**Problem.** Light of vacuum wavelength $\lambda=$ 365 nm passes at normal incidence from resist of real index $n_1$ through a matching layer of index $n_2$ and thickness $d$ into a model semiconductor of index $N_3=n_3+ik_3$. The resist and the semiconductor are treated as half-spaces. The layer design assumes that the layer is lossless.

(a) Derive the design and locate this assumption.
(b) Find the leading reflection when the layer index becomes $n_2+i\kappa$ at unchanged $d$.
(c) Evaluate it for the assumed model values $n_3=$ 6.5, $k_3=$ 2.7, $n_1=$ 1.7 and $\kappa=$ 0.1.

Fields vary as $e^{-i\omega t}$, so a positive imaginary index means absorption. All media are nonmagnetic, with $n_3>n_1>0$ and $k_3>0$.

## Solution

**(a) Where the assumption enters.** Let $\delta=2\pi n_2d/\lambda$ and let $r_{ij}=(N_i-N_j)/(N_i+N_j)$ be the interface amplitudes, with $N_1=n_1$ and $N_2=n_2$. Summing the multiple reflections gives

$$r=\frac{r_{12}+r_{23}e^{2i\delta}}{1+r_{12}r_{23}e^{2i\delta}} .$$

Setting the numerator to zero and clearing fractions gives

$$n_2(N_3-n_1)=i\tan\delta\,(n_2^2-n_1N_3).$$

**Here losslessness is used:** $n_2$ and $\tan\delta$ are real, so the real and imaginary parts separate into

$$n_2(n_3-n_1)=n_1k_3\tan\delta,\qquad n_2k_3=(n_2^2-n_1n_3)\tan\delta .$$

Eliminating $\tan\delta$ from the second equation yields the design

$$\tan\delta=\frac{n_2(n_3-n_1)}{n_1k_3},\qquad n_2^2=n_1n_3+\frac{n_1k_3^2}{n_3-n_1}.$$

Under the stated conditions $n_2^2>0$, and the thinnest layer has $0<\delta<\pi/2$.

**(b) First correction.** Let $\nu$ be the complex layer index. At fixed $d$ the phase is $\delta\,\nu/n_2$. At the design point the numerator of $r$ vanishes and $r_{23}e^{2i\delta}=-r_{12}$, hence

$$\left.\frac{dr}{d\nu}\right|_{n_2}=\frac{1}{1-r_{12}^2}\left[\frac{dr_{12}}{d\nu}-r_{12}\left(\frac{2N_3}{n_2^2-N_3^2}+\frac{2i\delta}{n_2}\right)\right].$$

The zero condition also gives $N_3=n_2(n_1+in_2\tan\delta)/(n_2+in_1\tan\delta)$. Inserting this and setting $\nu-n_2=i\kappa$,

$$r\simeq-\frac{\kappa}{2n_2}\left(B+2i\sin^2\delta\right),$$

$$B=\frac{(n_1^2+n_2^2)\sin\delta\cos\delta+(n_2^2-n_1^2)\,\delta}{n_1n_2}.$$

The reflected amplitude is linear in $\kappa$, and the reflectance is quadratic:

$$\boxed{R\simeq\frac{\kappa^2}{4n_2^2}\left(B^2+4\sin^4\delta\right)}$$

**(c) Size.** The lossless design requires $n_2=$ 3.69, $\delta=$ 1.32 rad and $d=$ 20.7 nm. Then $B=$ 2.89, and

$$R\simeq 0.218\ \% .$$

Putting $n_2+i\kappa$ into the full formula for $r$, without expansion, gives 0.198 %. Direct contact between resist and semiconductor gives

$$R_0=\frac{(n_1-n_3)^2+k_3^2}{(n_1+n_3)^2+k_3^2}= 40.7\ \% .$$

In this model, the absorption in the layer therefore replaces the zero by a reflectance that is less than one hundredth of $R_0$.

The first correction of part (b) is compared with the full formula in the plot of $R$ against $\kappa$, with $n_1=$ 1.7, $n_3=$ 6.5 and $k_3=$ 2.7 held fixed and $n_2$ and $d$ kept at the lossless design. The two curves merge at small $\kappa$, while at larger $\kappa$ the quadratic law increasingly overestimates the reflectance.

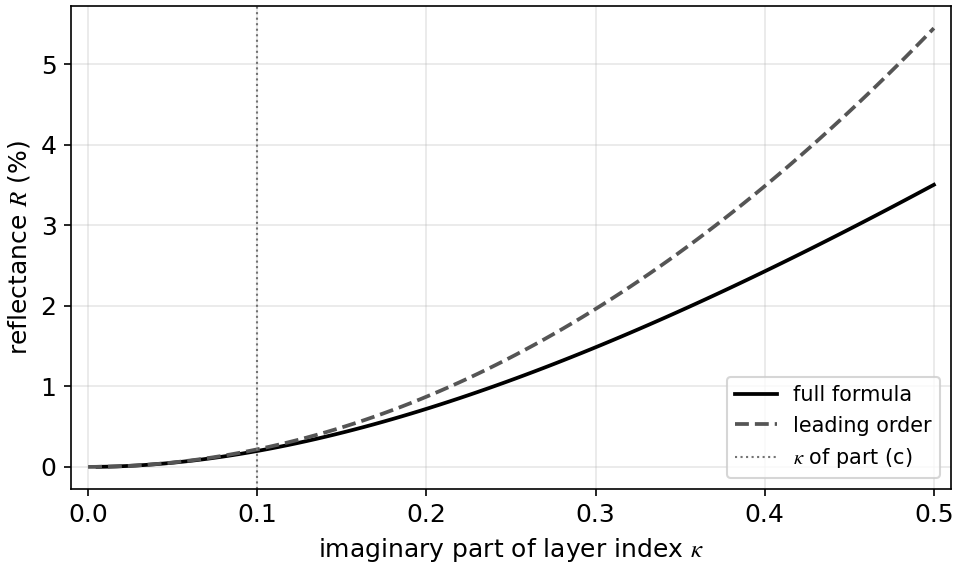

